1. What the two-by-two matrix presupposes

Set ħ = 1, so that energies, widths and inverse times share one unit; ħ is restored in note 15. A dot denotes the time derivative, I the 2×2 unit matrix, ᵀ the transpose and † the conjugate transpose. Matrices are written row by row in square brackets, and a pair in round brackets is a column. Four premises are used.

(a) Two orthonormal states |1⟩ and |2⟩ have real energies E₁ and E₂ and are coupled by a Hermitian interaction with matrix element k. The Hamiltonian does not depend on time.

(b) Each state |j⟩, j = 1, 2, is coupled to a continuum of its own, whose states have energy ω and are normalised to δ(ω − ω′). The continua are orthogonal to the two states and to each other, and they are not coupled to each other.

(c) The coupling vⱼ of |j⟩ to its continuum is constant on the band −W < ω < W, and the limit W → ∞ is taken. At least one vⱼ is nonzero.

(d) Both continua are empty at t = 0, and all results refer to t ≥ 0.

The phase of |2⟩ is free, and we choose it so that k is real and k ≥ 0. The phases of the continuum states are then chosen to make v₁ and v₂ real. The states are numbered so that v₁² ≥ v₂².

2. Where the imaginary energies come from

Let cⱼ(t) be the amplitude of |j⟩ and bⱼ(ω, t) that of its continuum. The Schrödinger equation reads

i ċ₁ = E₁c₁ + kc₂ + v₁ ∫ b₁ dω,
i ċ₂ = E₂c₂ + kc₁ + v₂ ∫ b₂ dω,
i ḃⱼ = ωbⱼ + vⱼcⱼ.   (1)

Multiply the last line by exp(iωt) and integrate from 0 to t. By premise (d) there is no initial term, so

bⱼ(ω, t) = −i vⱼ exp(−iωt) ∫₀ᵗ exp(iωt′) cⱼ(t′) dt′.   (2)

Insert this in the first two lines and put τ = t − t′. The integral of exp(−iωτ) over the band is (2/τ) sin(Wτ), which gives

vⱼ ∫ bⱼ dω = −i vⱼ² ∫₀ᵗ cⱼ(t − τ) (2/τ) sin(Wτ) dτ.

For continuously differentiable cⱼ and t > 0, Dirichlet's limit theorem says that the last integral tends to πcⱼ(t) as W → ∞. The factor is π and not 2π because τ runs over one side of the peak of the kernel at τ = 0. Define the widths Γⱼ = 2πvⱼ². The continuum term is then −i(Γⱼ/2)cⱼ, and the column ψ = (c₁, c₂) obeys a closed equation:

i dψ/dt = Hψ,   H = [[E₁ − iΓ₁/2, k], [k, E₂ − iΓ₂/2]].   (3)

The off-diagonal elements stay real because, by premise (b), nothing that enters the continuum of one state can return to the other state.

Write Pⱼ = |cⱼ|², and let S = P₁ + P₂ be the probability that the system has not decayed. From (3), dS/dt = −iψ†(H − H†)ψ. The matrix H − H† is diagonal with entries −iΓ₁ and −iΓ₂, so

dS/dt = −Γ₁P₁ − Γ₂P₂.   (4)

The term ΓⱼPⱼ is the probability per unit time that flows into continuum j.

3. Why the trace is removed first

Introduce the means and differences

E₀ = (E₁ + E₂)/2,   Γ = (Γ₁ + Γ₂)/2,
d = (E₁ − E₂)/2,   g = (Γ₁ − Γ₂)/4.   (5)

Then Γ₁ = Γ + 2g and Γ₂ = Γ − 2g, and the premises and the numbering give Γ > 0 and 0 ≤ 2g ≤ Γ. The 4 in g is the product of two halves: one converts a width into an imaginary energy, and the other measures each diagonal element from the mean of the two. With z₀ = E₀ − iΓ/2,

H = z₀I + N,   N = [[d − ig, k], [k, −d + ig]].   (6)

Square N. Each diagonal element of N² is (d − ig)² + k², and each off-diagonal element is k(d − ig) − k(d − ig) = 0. Hence

N² = s²I,   s² = k² + d² − g² − 2idg.   (7)

Since N has zero trace and determinant −s², the eigenvalues of H are z± = z₀ ± s. Either root of s² may be called s, as the other choice exchanges the labels. For the resonance with eigenvalue z, we call Re z the position and twice −Im z the width.

4. Equal eigenvalues in two different ways

The eigenvalues coincide when s² = 0. The imaginary and real parts of (7) give two real conditions, dg = 0 and k² + d² = g².

If g = 0, the second condition forces k = d = 0. Then N = 0 and H = z₀I, and every vector is an eigenvector. This is an ordinary degeneracy.

If g ≠ 0, the first condition forces d = 0 and the second gives k = g. Now N² = 0 although N ≠ 0. Such a matrix cannot be diagonalised: both its eigenvalues are zero, so a diagonal form would be the zero matrix, and a matrix similar to the zero matrix is itself zero. Adding z₀I changes no eigenvector, so H cannot be diagonalised either. A matrix without a basis of eigenvectors is called defective, and the parameter point at which this happens is an exceptional point.

A 2×2 matrix with distinct eigenvalues has two independent eigenvectors, so no other case is left. In a form free of the phase and numbering conventions, H is defective if and only if

E₁ = E₂   and   |k| = |Γ₁ − Γ₂|/4 ≠ 0.   (8)

At fixed unequal widths two real parameters must therefore be tuned, the detuning and the coupling.

5. What replaces the missing eigenvector

At the exceptional point

N = g [[−i, 1], [1, i]].   (9)

Take the orthonormal pair u = (1, i)/√2 and w = (1, −i)/√2. Multiplication by (9) gives

Nu = g(−i + i, 1 − 1)/√2 = 0,
Nw = g(−2i, 2)/√2 = −2ig u.

Since N has rank one, the multiples of u are all the eigenvectors there are. The rescaled vector w′ = iw/(2g) satisfies Nw′ = u, so that

Hu = z₀u,   Hw′ = z₀w′ + u.

In the basis u, w′ the matrix H is [[z₀, 1], [0, z₀]], the Jordan block. The action of N on u and w is summarised by N = −2ig u w†, and because w† = uᵀ this is also N = −2ig u uᵀ.

H is symmetric, so transposing Hu = z₀u shows that uᵀ is its left eigenvector. The product of the left and right eigenvectors is uᵀu = (1 + i²)/2 = 0. No rescaling can bring this product to one, so the time evolution has to be found without an expansion in normalised left and right eigenvectors.

6. The exponential series needs no eigenvectors

For constant H the solution of (3) is ψ(t) = U(t)ψ(0) with U(t) = exp(−iHt). The matrix z₀I commutes with N, so U(t) = exp(−iz₀t) exp(−iNt). By (7), the even powers of N are N²ⁿ = s²ⁿI and the odd powers are N²ⁿ⁺¹ = s²ⁿN. Collecting the two kinds of term in the exponential series gives

exp(−iNt) = (1 − s²t²/2! + …) I − iNt (1 − s²t²/3! + …),

that is,

U(t) = exp(−iz₀t) [cos(st) I − iN sin(st)/s].   (10)

Both series contain s through s² alone, so the choice of root does not matter and s = 0 is a regular point. There each series reduces to its first term:

U(t) = exp(−iz₀t) (I − iNt)
     = exp(−iz₀t) [[1 − gt, −igt], [−igt, 1 + gt]].   (11)

The second line uses (9). Equation (11) holds for all t ≥ 0 and is not a short-time expansion, since every omitted term contains the factor N² = 0. As a check, differentiation gives i dU/dt = exp(−iz₀t)[z₀(I − iNt) + N], while HU contains the same terms and the additional term −it exp(−iz₀t)N², which vanishes.

7. From amplitudes to probabilities

Prepare the system in |1⟩. The amplitudes c₁ and c₂ are then the first column of (11). The common factor has squared modulus |exp(−iz₀t)|² = exp(−Γt), so under premises (a) to (d) and condition (8)

P₁(t) = exp[−(Γ₁ + Γ₂)t/2] [1 − (Γ₁ − Γ₂)t/4]²,
P₂(t) = exp[−(Γ₁ + Γ₂)t/2] [(Γ₁ − Γ₂)t/4]².   (12)

For small t, P₁ = 1 − (Γ + 2g)t + O(t²) = 1 − Γ₁t + O(t²), so the state starts to decay with its own width. At t₀ = 1/g the amplitude c₁ changes sign and P₁ vanishes. All the probability that has not decayed is then in |2⟩, and it equals exp(−Γ/g). The derivative of P₂ is proportional to t(2 − Γt), so P₂ peaks at t = 2/Γ with the value (2g/Γ)² exp(−2).

A system prepared in the narrower state |2⟩ follows the second column of (11). Its probability of being found in |2⟩ is exp(−Γt)(1 + gt)², which has no zero. This is the first line of (12) with Γ₁ and Γ₂ exchanged, so that line holds whichever of the two widths is larger.

8. The growing polynomial creates no probability

The sum of the two lines of (12) is S = exp(−Γt)(1 − 2gt + 2g²t²). Its logarithmic derivative gives the instantaneous decay rate

−(dS/dt)/S = Γ + 2g(1 − 2gt)/(1 − 2gt + 2g²t²).

Because P₁ − P₂ = exp(−Γt)(1 − 2gt), the right side equals (Γ₁P₁ + Γ₂P₂)/S, in agreement with (4). The rate is thus a weighted mean of Γ₁ and Γ₂, and S cannot increase. The rate equals Γ₁ at t = 0, reaches Γ₂ at t₀ and tends to Γ as t → ∞.

The total probability delivered to continuum j is Yⱼ = Γⱼ ∫ Pⱼ dt, integrated over all t ≥ 0. The integral of tⁿ exp(−Γt) over this range is n!/Γⁿ⁺¹, so

Y₁ = Γ₁(1/Γ − 2g/Γ² + 2g²/Γ³),   Y₂ = 2Γ₂g²/Γ³.   (13)

Inserting Γ₁ = Γ + 2g and Γ₂ = Γ − 2g gives Y₁ = 1 − 2g²/Γ² + 4g³/Γ³ and Y₂ = 2g²/Γ² − 4g³/Γ³, whose sum is one.

For a general initial state αu + βw, equation (11) and the action of N found in note 5 give

ψ(t) = exp(−iz₀t) [(α − 2gtβ)u + βw].

The survival probability is exp(−Γt)(|α − 2gtβ|² + |β|²), and the coefficient of t² in the bracket is 4g²|β|². The decay is therefore a pure exponential if and only if β = 0, that is, if the system starts in the eigenvector. For β ≠ 0 the component along u eventually outgrows the one along w, so the direction of ψ approaches that of u.

9. How two exponentials turn into a factor t

For s ≠ 0 define Π± = (I ± N/s)/2. Equation (7) shows that Π±² = Π±, Π₊Π₋ = 0 and HΠ± = z±Π±, so these are the projectors on the two resonances, and their sum is I. With f(z) = exp(−izt),

U(t) = f(z₊)Π₊ + f(z₋)Π₋
     = [f(z₊) + f(z₋)] I/2 + N [f(z₊) − f(z₋)]/(2s).   (14)

On approaching the exceptional point, s → 0 while N stays nonzero, so each projector diverges. The divergent parts have opposite signs, and in (14) they combine into a difference quotient over the interval z₊ − z₋ = 2s. Its limit is the derivative f′(z₀) = −it exp(−iz₀t), and (11) is recovered. The factor t is the derivative of the exponential with respect to the eigenvalue.

10. What lies on either side

Keep d = 0 and g > 0, and vary k. For k > g the root s = Ω = √(k² − g²) is real. The resonances have positions E₀ ± Ω and the common width Γ. For k < g the root is s = iκ with κ = √(g² − k²). The resonances then share the position E₀ and have widths Γ ∓ 2κ. Since the upper left element of N is −ig, equation (10) gives for a start in |1⟩

P₁ = exp(−Γt) [cos Ωt − (g/Ω) sin Ωt]²   for k > g,
P₁ = exp(−Γt) [cosh κt − (g/κ) sinh κt]²   for k < g.   (15)

Both lines tend to (12) as k → g at fixed t. For k > g the zeros of P₁ solve tan Ωt = Ω/g. There are infinitely many, spaced by π/Ω, and the first is at

t₁ = arctan(Ω/g)/Ω.   (16)

As Ω → 0 this zero tends to t₀ = 1/g and all the later ones recede to infinity. For 0 < k < g the zeros solve tanh κt = κ/g, which has one solution because tanh rises monotonically from 0 to 1 and κ < g. The exceptional point thus separates repeated exchange between the two states from a single emptying of |1⟩.

11. Why the pole is double

The resolvent is G(z) = (zI − H)⁻¹. By (6) and (7), the product of (z − z₀)I − N and (z − z₀)I + N is [(z − z₀)² − s²]I. Therefore

G(z) = [(z − z₀)I + N]/[(z − z₀)² − s²].   (17)

For s ≠ 0 this is Π₊/(z − z₊) + Π₋/(z − z₋), with two simple poles. At the ordinary degeneracy N = 0, one factor z − z₀ cancels and the pole stays simple. A double zero of the determinant is thus not sufficient for a double pole. At the exceptional point the numerator does not vanish at z₀, and

G(z) = I/(z − z₀) + N/(z − z₀)².   (18)

To connect this with the time evolution, take Im z > −Γ/2 and integrate over t ≥ 0. The integral of exp[i(z − z₀)t] is i/(z − z₀), and that of t exp[i(z − z₀)t] is −1/(z − z₀)². Applied to (11), these two integrals give

−i ∫ exp(izt) U(t) dt = I/(z − z₀) + N/(z − z₀)² = G(z).   (19)

The simple pole is the transform of the plain exponential, and the double pole is the transform of the term linear in t.

12. What the double pole does to the line shape

For a start in |1⟩ the amplitude cⱼ is the element Uⱼ₁. Let t → ∞ in (2). Since Γ > 0, a real ω lies in the range of (19), and |bⱼ|² tends to vⱼ²|Gⱼ₁(ω)|². This limit is the energy distribution Dⱼ(ω) of the decay products in continuum j. Put ν = ω − E₀, so that ω − z₀ = ν + iΓ/2. Equations (9) and (18), with Γ/2 − g = Γ₂/2, give

G₁₁ = (ν + iΓ₂/2)/(ν + iΓ/2)²,   G₂₁ = g/(ν + iΓ/2)².

With vⱼ² = Γⱼ/(2π) the distributions are

D₁ = (Γ₁/2π) (ν² + Γ₂²/4)/(ν² + Γ²/4)²,
D₂ = (Γ₂/2π) g²/(ν² + Γ²/4)².   (20)

For Γ₂ > 0 the second is the square of a Lorentzian. It falls to half its peak value where ν² + Γ²/4 = √2 Γ²/4, so its full width at half maximum is Γ√(√2 − 1), whereas a simple pole at z₀ gives a Lorentzian of full width Γ. The integral of (ν² + Γ²/4)⁻² over all ν is 4π/Γ³. The area under D₂ is therefore 2Γ₂g²/Γ³, which is the yield Y₂ found in (13) from the time dependence.

13. When the splitting is a square root

Add λV to H at the exceptional point, with λ real and V a fixed 2×2 matrix. Write V = (tr V/2)I + V₀, where V₀ has zero trace. The first part shifts both eigenvalues equally. The traceless part of the perturbed matrix is M = N + λV₀, and by the Cayley–Hamilton theorem any traceless 2×2 matrix obeys M² = (tr M²/2)I. The half splitting s therefore satisfies s² = tr M²/2. Expand the square, using N² = 0 and tr(NV₀) = tr(NV), which follows from tr N = 0:

s² = λ tr(NV) + λ² tr(V₀²)/2.   (21)

If tr(NV) ≠ 0, the first term dominates as λ → 0, and

z₊ − z₋ = 2√[λ tr(NV)] [1 + O(λ)].   (22)

If tr(NV) = 0, the splitting is proportional to λ or vanishes. By note 5, tr(NV) = −2ig w†Vu. The square root thus requires that the perturbation carry u into w, the direction opposite to the one in which N acts.

Now keep the widths fixed, and let the coupling be k = g + δk and the half detuning d. Equation (7) becomes

s² = 2g(δk − id) + δk² + d².   (23)

The linear term is nonzero for every real displacement (δk, d) other than zero, so the square-root law holds in every direction of this plane. To leading order, δk > 0 with d = 0 separates the positions by 2√(2gδk), and δk < 0 with d = 0 separates the widths by 4√(2g|δk|). For δk = 0 the identity (1 ∓ i)² = ∓2i gives s = √(g|d|)(1 ∓ i) to leading order, with the upper sign for d > 0. The positions then separate by 2√(g|d|) and the widths by twice that amount.

On a circle δk − id = ρ exp(iχ) with 0 < ρ < g, equation (23) factorises, and

s = √ρ exp(iχ/2) √[2g + ρ exp(−iχ)].

The last radicand stays in the right half plane, so its root returns to its starting value when χ increases by 2π. The factor exp(iχ/2) changes sign. Followed continuously through this family of static matrices, the eigenvalues z₊ and z₋ are exchanged after one circuit and restored after two.

14. At fixed time the decay curve has no square-root term

Equation (10) applies to the perturbed matrix with M in place of N and with z₀ shifted by λ tr V/2. It is a power series in s², and s² is the polynomial (21). At fixed t, every element of U is therefore a power series in λ, without a term in √λ.

For d = 0 and k = g + δk, insert s² = 2gδk + δk² in the two series of note 6. The bracket that is squared in (15) becomes

1 − gt − gδk t²(1 − gt/3) + O(δk²).

At t = 1/g the term of first order in δk equals −2δk/(3g), and the slope of 1 − gt is −g. The first zero therefore moves by

t₁ − t₀ = −2δk/(3g²) + O(δk²).   (24)

The same result follows from (16) with arctan(Ω/g) = Ω/g − Ω³/(3g³) + … and Ω² = 2gδk + δk². The eigenvalues move as √δk, while the zero of P₁ moves in proportion to δk.

15. Illustration: a hydrogenic donor in crossed fields

Consider the hydrogen problem posed by an electron of charge −e bound to a donor in a model semiconductor with one isotropic parabolic band. Assume an effective mass m = 0.07 mₑ and a relative permittivity εᵣ = 12.5. With a₀ the Bohr radius, the effective radius is a = εᵣ(mₑ/m)a₀ = 9.45 nm. All numbers below belong to this model. From here on ħ is explicit, so t in the earlier formulas is replaced by t/ħ.

A magnetic field B points along the polar axis, and an electric field F along the x axis, perpendicular to it. The model omits spin and keeps the terms linear in the fields, μBL/ħ + eFx. Here L is the orbital angular momentum along B, and μ = eħ/(2m) = 0.827 meV/T. The model is restricted to two states of the first excited shell, the 2p state with L = −ħ as |1⟩ and the 2s state as |2⟩. With ξ = r/a and polar angles θ and φ, their normalised wave functions are

ψ₁ = ξ exp(−ξ/2) sin θ exp(−iφ)/[8√(πa³)],
ψ₂ = (ξ − 2) exp(−ξ/2)/[4√(2πa³)].

Assume that a short-range donor potential puts the 2s level below the 2p level by Δ = 0.05 meV at zero field and leaves these wave functions unchanged. Assume also field-independent widths Γ₁ = 0.01 meV and Γ₂ = 0.002 meV, arising from separate continua as in premises (b) and (c). Then Γ = 0.00600 meV and g = 0.00200 meV.

The magnetic term is diagonal in these states. The electric term has no diagonal elements, because x is odd under inversion and each state has definite parity. For the off-diagonal element write x = aξ sin θ cos φ. The radial integral of ξ⁴(ξ − 2)exp(−ξ) is 5! − 2(4!) = 72, the integral of sin³θ over θ is 4/3, and that of cos φ exp(iφ) over φ is π. The normalisation factors supply 1/(8√π) and 1/[4√(2π)], so ⟨1|x|2⟩ = 3a/√2. Hence

E₁ − E₂ = Δ − μB,   k = 3eFa/√2.   (25)

Each field controls one of the two conditions in (8). The exceptional point lies at

B₀ = Δ/μ = 0.0605 T,
F₀ = g√2/(3ea) = 0.998 V/cm.

At these fields an electron prepared in the 2p state has, by (12), the following probabilities.

gt/ħ = 1/2:   t = 165 ps,   P₁ = 0.0558,   P₂ = 0.0558
gt/ħ = 1:   t = 329 ps,   P₁ = 0,   P₂ = 0.0498
gt/ħ = 3/2:   t = 494 ps,   P₁ = 0.00278,   P₂ = 0.0250
gt/ħ = 2:   t = 658 ps,   P₁ = 0.00248,   P₂ = 0.00992

The 2p state is empty at t₀ = ħ/g and is then partly refilled from the 2s state. The 2s probability peaks at 2ħ/Γ = 219 ps with the value 0.0601. By (13), a fraction Y₂ = 0.0741 of the decays goes into the continuum of the 2s state. By (20), these decays form a squared Lorentzian of full width 0.00386 meV at half maximum.

Finally hold B = B₀ and raise the electric field to F₀(1 + η), so that δk = ηg. Then Ω = g√(2η + η²), and the positions separate by twice this amount, for which (22) gives the leading term 2g√(2η). The first zero of P₁ follows from (16), and (24) gives the leading term 2ηt₀/3 for its advance.

η = 0.01:   splitting 5.67 × 10⁻⁴ meV (leading term 5.66 × 10⁻⁴ meV); zero earlier by 2.18 ps (leading term 2.19 ps)
η = 0.04:   splitting 0.00114 meV (leading term 0.00113 meV); zero earlier by 8.54 ps (leading term 8.78 ps)

Multiplying the field offset by 4 multiplies the splitting by 2.01 and the advance of the zero by 3.92, against the factors 2 and 4 of the square-root law (22) and the linear law (24).

The plot below shows the separations of the widths and of the positions against F, with their leading terms 4g√(2|η|) and 2g√(2η), at fixed B = B₀ and g = 0.00200 meV. Below F₀ = 0.998 V/cm the resonances share one position, and the difference of their widths falls from Γ₁ − Γ₂ = 0.008 meV at F = 0 to zero; above F₀ they share one width and their positions move apart. Both separations reach zero at the exceptional point with a vertical tangent, and near it they follow the square-root law.

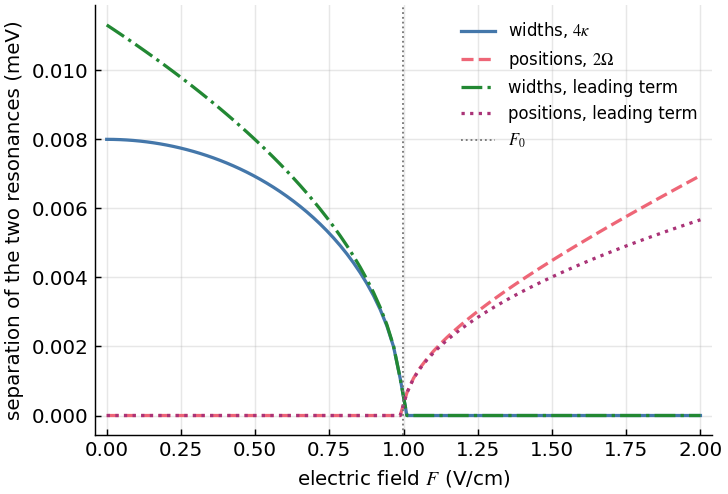

